\section*{Equilibrium yield from the Si/Cl ratio: an inverse problem for SiCl$_4$ in H$_2$}

A sufficiently dilute stream of SiCl$_4$ in hydrogen that comes to equilibrium with solid silicon leaves part of its silicon behind and carries the rest away as chlorides. We first relate the deposited fraction to the Si/Cl ratio of the gas. We then infer two equilibrium constants from four yield readings and follow the errors of the readings into the constants and into two process predictions.

\subsection*{The data and the problem}

Four runs are made at $1200\,^{\circ}$C and a total pressure $p$ of 1 atm. The feed contains $N$ moles of H$_2$ per mole of SiCl$_4$ and no added HCl. The yield $Y$ is the mass gained by all the solid silicon in the reactor, divided by the mass of silicon fed. The readings below are made up for this exercise and rounded to three decimals. Each has an independent random error of zero mean and standard deviation $\sigma=0.004$, rounding included.

\begin{center}
\begin{tabular}{ccc}
\hline
Run & $N$ & Yield reading $Y^{\mathrm{obs}}$ \\
\hline
1 & 100 & 0.748 \\
2 & 20 & 0.290 \\
3 & 10 & 0.130 \\
4 & 5 & 0.020 \\
\hline
\end{tabular}
\end{center}

The problem is to find the equilibrium constants with their uncertainties, the dilution at which deposition turns into etching, and the yields of two other chlorosilanes. We use three premises.

\begin{enumerate}
\item The gas leaves in equilibrium with pure solid silicon at the stated temperature and pressure. The solid is present in excess, and no other condensed phase forms.
\item All chlorine and all hydrogen stay in the gas.
\item The gas is an ideal mixture of H$_2$, HCl, SiCl$_2$ and SiCl$_4$.
\end{enumerate}

The species list in the third premise is an assumed model. The constants and predictions obtained below belong to this model and to the made-up readings.

\subsection*{Yield from the Si/Cl ratio}

Let $n_{\mathrm{Si}}$ and $n_{\mathrm{Cl}}$ be amounts of atoms in the gas, summed over all species, HCl included. The silicon deposited is the silicon fed minus the silicon left in the equilibrium gas, so $Y=1-n_{\mathrm{Si}}^{\mathrm{eq}}/n_{\mathrm{Si}}^{\mathrm{feed}}$. By the second premise $n_{\mathrm{Cl}}^{\mathrm{eq}}=n_{\mathrm{Cl}}^{\mathrm{feed}}$. If the feed contains chlorine, we can divide both silicon amounts by this common value:
\begin{equation}
Y=1-\frac{(\mathrm{Si/Cl})_{\mathrm{eq}}}{(\mathrm{Si/Cl})_{\mathrm{feed}}}.
\label{eq:yield}
\end{equation}
The precursor SiH$_{4-m}$Cl$_m$ with $1\le m\le 4$ and no added HCl has $(\mathrm{Si/Cl})_{\mathrm{feed}}=1/m$, and therefore
\begin{equation}
Y=1-m\,(\mathrm{Si/Cl})_{\mathrm{eq}}.
\label{eq:m}
\end{equation}
When the equilibrium ratio exceeds the feed ratio, $Y$ is negative and the gas etches the solid.

Neither equation uses the species list. With $m=4$, each reading thus measures $(\mathrm{Si/Cl})_{\mathrm{eq}}=(1-Y)/4$ with standard deviation $\sigma/4$. The ratio is 0.063 in run 1 and 0.245 in run 4, against a feed ratio of $1/4$.

By the Gibbs phase rule, three components in two phases have three degrees of freedom. We take these as the temperature, the pressure and the Cl/H atom ratio of the gas. The second premise fixes that ratio at its feed value, which for $N$ moles of H$_2$ per mole of precursor is
\begin{equation}
\mathrm{Cl/H}=\frac{m}{2N+4-m}.
\label{eq:clh}
\end{equation}
The four runs sample $(\mathrm{Si/Cl})_{\mathrm{eq}}$ at four values of $\mathrm{Cl/H}=2/N$.

\subsection*{From the constants to the yield}

Four gas species and one solid, built from three elements, have two independent reactions. We choose
\begin{align}
\mathrm{Si(s)}+2\,\mathrm{HCl}&\rightleftharpoons\mathrm{SiCl_2}+\mathrm{H_2},\\
\mathrm{Si(s)}+4\,\mathrm{HCl}&\rightleftharpoons\mathrm{SiCl_4}+2\,\mathrm{H_2},
\end{align}
and call their equilibrium constants $K_2$ and $K_4$, after the number of chlorine atoms in the product. The solid has unit activity. The standard pressure $p^{\circ}$ is 1 atm, so $P=p/p^{\circ}$ equals 1 in all runs.

Per mole of SiCl$_4$ fed, let the equilibrium gas hold $s$ moles of SiCl$_2$, $w$ of SiCl$_4$, $u$ of HCl and $h$ of H$_2$, with total $n$. The chlorine and hydrogen balances give
\begin{equation}
u=4-2s-4w,\qquad h=N-\frac{u}{2},\qquad n=N+2-w.
\label{eq:bal}
\end{equation}
Here $(\mathrm{Si/Cl})_{\mathrm{eq}}=(s+w)/4$, so Eq.~\eqref{eq:m} reads $Y=1-s-w$. Each partial pressure is $p$ times the mole fraction, and the law of mass action becomes
\begin{equation}
K_2=\frac{s\,h}{u^2},\qquad K_4=\frac{w\,h^2 n}{P\,u^4}.
\label{eq:K}
\end{equation}
For given constants, $s=K_2u^2/h$ and $w=1-u/4-s/2$ are functions of $u$, which leaves one equation:
\begin{equation}
f(u)=w\,h^2n-K_4P\,u^4=0.
\label{eq:f}
\end{equation}

For $N>2$ this equation has a single root in the interval $0<u<4$. As $u$ rises through that interval, $h$ falls but stays positive, $s$ rises, and $w$ falls from 1 to a negative value. While $w$ is positive, the product $wn=w(N+2-w)$ falls with it, so $f$ falls from its positive value at $u=0$. Once $w\le0$, $f$ is negative. The root therefore has all four amounts positive, and bisection finds it and with it the model yield $Y(N;K_2,K_4)$.

\subsection*{How the yield responds to the parameters}

We work with $\theta_2=\ln K_2$ and $\theta_4=\ln K_4$, whose small changes are relative changes of the constants. Equation~\eqref{eq:bal} gives $du=-2\,ds-4\,dw$, $dh=dN+ds+2\,dw$ and $dn=dN-dw$. Differentiating the logarithms of Eq.~\eqref{eq:K} at fixed pressure, we obtain
\begin{align}
d\theta_2&=\left(\frac1s+\eta\right)ds+2\eta\,dw+\frac{dN}{h},\\
d\theta_4&=2\eta\,ds+(v+4\eta)\,dw+\left(\frac2h+\frac1n\right)dN,
\end{align}
with $\eta=1/h+4/u$ and $v=1/w-1/n$. Both abbreviations are positive, the second because $w<n$. The determinant of the coefficients of $ds$ and $dw$,
\begin{equation}
D=\frac{v+4\eta}{s}+\eta v,
\end{equation}
is then positive too. Solving for $ds$ and $dw$ and using $dY=-ds-dw$ gives $dY=J_2\,d\theta_2+J_4\,d\theta_4+J_N\,dN$, where
\begin{equation}
J_2=-\frac{v+2\eta}{D},\qquad
J_4=\frac{\eta-1/s}{D},\qquad
J_N=-\frac{J_2}{h}-J_4\left(\frac2h+\frac1n\right).
\label{eq:J}
\end{equation}

Since $J_2<0$, a larger $K_2$ lowers the yield. A larger $K_4$ has two opposing effects: per unit of $\theta_4$, it raises $w$ by $(1/s+\eta)/D$ and lowers $s$ by $2\eta/D$. They cancel at $\eta s=1$, where a yield reading carries no first-order information on $K_4$.

\subsection*{From the yields to the constants}

The readings have equal errors, so we minimize
\begin{equation}
\chi^2=\frac{1}{\sigma^2}\sum_{i=1}^{4}e_i^2,\qquad
e_i=Y_i^{\mathrm{obs}}-Y(N_i;K_2,K_4).
\end{equation}
Let $\mathbf J$ be the matrix whose rows are $(J_2,J_4)$ for the four runs. A small step $\Delta\boldsymbol\theta$ in $(\theta_2,\theta_4)$ changes the residual vector $\mathbf e$ to $\mathbf e-\mathbf J\,\Delta\boldsymbol\theta$. The sum of squares of this vector is least for the Gauss--Newton step
\begin{equation}
\Delta\boldsymbol\theta=\mathbf B\,\mathbf e,\qquad
\mathbf B=(\mathbf J^{T}\mathbf J)^{-1}\mathbf J^{T}.
\label{eq:step}
\end{equation}

The data supply starting values. For a first guess of $K_2$, put $w=0$ in the most dilute run, run 1. Then $s=1-Y$, $u=2+2Y$ and
\begin{equation}
K_2^{\mathrm{start}}=\frac{(1-Y)(N-1-Y)}{4(1+Y)^2}=2.03.
\end{equation}
For $K_4$, take run 4 and keep all species. Eliminating $w=1-Y-s$ gives $s=u/2-2Y$, and the first of Eqs.~\eqref{eq:K} becomes
\begin{equation}
\left(K_2+\frac14\right)u^2-\left(\frac N2+Y\right)u+2YN=0.
\end{equation}
With the starting $K_2$, the roots are $u=1.021$ and $u=0.086$. Both give positive amounts, and the second of Eqs.~\eqref{eq:K} turns them into $\theta_4=4.12$ and $\theta_4=14.79$. One yield can therefore be matched by two values of $K_4$, even when $K_2$ is known. The larger value predicts a yield of 0.181 for run 1, against the reading of 0.748, so we start from the smaller.

After three steps of Eq.~\eqref{eq:step}, the next correction is below 0.0001 in both logarithms. The fitted constants are
\begin{equation}
K_2=2.00,\qquad K_4=60.2.
\end{equation}
The table gives the fitted yields, residuals and sensitivities.

\begin{center}
\begin{tabular}{cccccc}
\hline
Run & Fitted $Y$ & $e_i$ & $J_2$ & $J_4$ & $NJ_N$ \\
\hline
1 & 0.7453 & $0.0027$ & $-0.189$ & $-0.0048$ & $0.207$ \\
2 & 0.2937 & $-0.0037$ & $-0.263$ & $-0.0018$ & $0.284$ \\
3 & 0.1266 & $0.0034$ & $-0.244$ & $0.0232$ & $0.195$ \\
4 & 0.0217 & $-0.0017$ & $-0.216$ & $0.0429$ & $0.113$ \\
\hline
\end{tabular}
\end{center}

All residuals are smaller than $2\sigma$ in magnitude, and $\chi^2=2.2$ for two degrees of freedom (four readings minus two parameters). The sensitivity $J_4$ changes sign between runs 1 and 4, and its magnitude is below that of $J_2$ in every run.

\subsection*{How the errors carry through}

We work to first order in the data errors and write every uncertainty as one standard deviation. By Eq.~\eqref{eq:step}, errors $\delta\mathbf Y$ in the readings shift the fitted logarithms by $\delta\boldsymbol\theta=\mathbf B\,\delta\mathbf Y$. For independent errors of variance $\sigma^2$, the covariance matrix of the logarithms is
\begin{equation}
\mathbf C=\sigma^2\,\mathbf B\mathbf B^{T}=\sigma^2(\mathbf J^{T}\mathbf J)^{-1}.
\end{equation}
Let $S_{22}$, $S_{44}$ and $S_{24}$ be the sums of $J_2^2$, $J_4^2$ and $J_2J_4$ over the runs. Inverting the $2\times2$ matrix gives the correlation coefficient and the two standard deviations:
\begin{equation}
\rho=-\frac{S_{24}}{\sqrt{S_{22}S_{44}}},\qquad
\sigma_2=\frac{\sigma}{\sqrt{S_{22}(1-\rho^2)}},\qquad
\sigma_4=\frac{\sigma}{\sqrt{S_{44}(1-\rho^2)}}.
\end{equation}
Here $\rho=0.60$, and the relative uncertainties are 1.1\% for $K_2$ and 10.2\% for $K_4$. Their ratio, $\sigma_4/\sigma_2=\sqrt{S_{22}/S_{44}}=9.4$, is set by the sensitivities and does not depend on $\sigma$. Run 4, the richest feed, supplies 77\% of $S_{44}$.

A calibration error of the SiCl$_4$ source is common to all runs and needs separate treatment. Suppose that the amount delivered is $1+\epsilon$ times the amount recorded, while the hydrogen flow is correct. The true dilution is then $N/(1+\epsilon)$, and the mass gain is divided by a feed mass that is wrong by the factor $1+\epsilon$. The reading becomes
\begin{equation}
(1+\epsilon)\,Y\!\left(\frac{N}{1+\epsilon}\right)=Y+\epsilon\,b+O(\epsilon^2),\qquad b=Y-NJ_N.
\end{equation}
Collecting the four values of $b$ in a vector $\mathbf b$, we find $\delta\boldsymbol\theta=\epsilon\,\mathbf d$ with $\mathbf d=\mathbf B\,\mathbf b$. Its components are $d_2=-0.84$ and $d_4=-8.12$, so an unnoticed excess of SiCl$_4$ makes both constants come out too small.

Let $\epsilon$ be independent of the random errors, with zero mean and an assumed standard deviation $\sigma_\epsilon=0.01$. The covariances then add:
\begin{equation}
\mathbf C_{\mathrm{tot}}=\mathbf C+\sigma_\epsilon^2\,\mathbf d\,\mathbf d^{T}.
\end{equation}
The result of the inversion is
\begin{equation}
K_2=2.00\pm0.03,\qquad K_4=60\pm8.
\end{equation}
Making the four runs $M$ times with the same source divides $\mathbf C$ by $M$ and leaves the calibration term unchanged. With the unweighted two-parameter fit used here, repetition therefore cannot bring the relative uncertainty of $K_4$ below 8.1\%.

\subsection*{Prediction: where deposition turns into etching}

By Eq.~\eqref{eq:m}, the yield vanishes when $(\mathrm{Si/Cl})_{\mathrm{eq}}=1/4$, that is, when $w=1-s$. Then $u=2s$ and $h=N-s$. With $q=1+4K_2$, the first of Eqs.~\eqref{eq:K} gives $N=qs$, so that $h=(q-1)s$ and $n=1+(q+1)s$. The second becomes
\begin{equation}
\kappa s^2-qs-1=0,\qquad \kappa=\frac{K_4P}{K_2^2}+q+1.
\end{equation}
This quadratic has one positive root, and the threshold dilution is
\begin{equation}
N_0=q\,\frac{q+\sqrt{q^2+4\kappa}}{2\kappa}.
\end{equation}
Holding $dY=0$ gives its response to the constants, with Eq.~\eqref{eq:J} evaluated at the threshold:
\begin{equation}
\delta N_0=\boldsymbol\gamma^{T}\delta\boldsymbol\theta,\qquad
\boldsymbol\gamma=-\frac{1}{J_N}\begin{pmatrix}J_2\\J_4\end{pmatrix},\qquad
\sigma_{N_0}^2=\boldsymbol\gamma^{T}\mathbf C_{\mathrm{tot}}\,\boldsymbol\gamma.
\end{equation}
The components are $\gamma_2=8.98$ and $\gamma_4=-2.03$, and $N_0=4.05\pm0.19$. The corresponding SiCl$_4$ mole fraction in the feed, $1/(1+N_0)$, is $0.198\pm0.007$. Since $J_N$ is positive at the threshold, the model deposits for $N>N_0$ and etches for $2<N<N_0$.

The fitted yield, plotted against $N$ with the four readings at $1200\,^{\circ}$C and 1 atm, falls as the feed gets richer and crosses zero at $N_0=4.05$, just beyond the richest run. The second curve keeps $K_2=2.00$ but leaves SiCl$_4$ out of the equilibrium gas ($w=0$). It stays close to the fit at runs 1 and 2 and drops well below it at runs 3 and 4, so these two richer feeds carry most of the information on $K_4$.

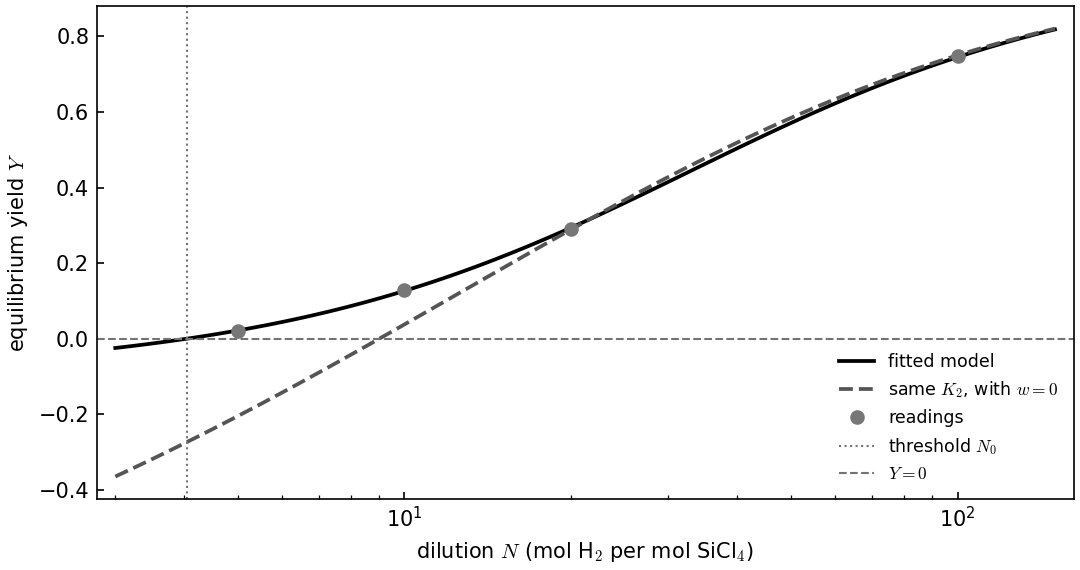

The errors of the two logarithms are positively correlated, while $\gamma_2$ and $\gamma_4$ have opposite signs, so their contributions partly cancel. Dropping the off-diagonal elements of $\mathbf C_{\mathrm{tot}}$ would overstate the uncertainty of $N_0$ as 0.29.

\subsection*{Prediction: changing the precursor}

At the same temperature and pressure, feeds with equal Cl/H reach the same $(\mathrm{Si/Cl})_{\mathrm{eq}}$. By Eq.~\eqref{eq:clh}, SiH$_{4-m}$Cl$_m$ matches a SiCl$_4$ feed of dilution $N$ and yield $Y$ when its own dilution is $N^{(m)}$, and Eq.~\eqref{eq:m} gives its yield $Y^{(m)}$:
\begin{equation}
N^{(m)}=\frac{m(N+2)}{4}-2,\qquad Y^{(m)}=1-\frac m4\,(1-Y).
\end{equation}
The uncertainty of $Y^{(m)}$ is that of the fitted $Y$ multiplied by $m/4$. The fitted $Y$ has variance $\mathbf j\,\mathbf C_{\mathrm{tot}}\,\mathbf j^{T}$, where $\mathbf j$ is the row of $\mathbf J$ for the run concerned.

For run 2 the fit gives $(\mathrm{Si/Cl})_{\mathrm{eq}}=0.1766$ and a SiCl$_4$ yield of $0.294\pm0.004$. At the same Cl/H, the model yield of SiHCl$_3$, diluted with 14.5 moles of H$_2$ per mole, is $0.470\pm0.003$. That of SiH$_2$Cl$_2$, diluted with 9.0 moles of H$_2$ per mole, is $0.647\pm0.002$. The three feeds end in a gas of the same composition, and their yields differ because each silicon atom enters with four, three or two chlorine atoms, each of which keeps $(\mathrm{Si/Cl})_{\mathrm{eq}}$ silicon atoms in the gas.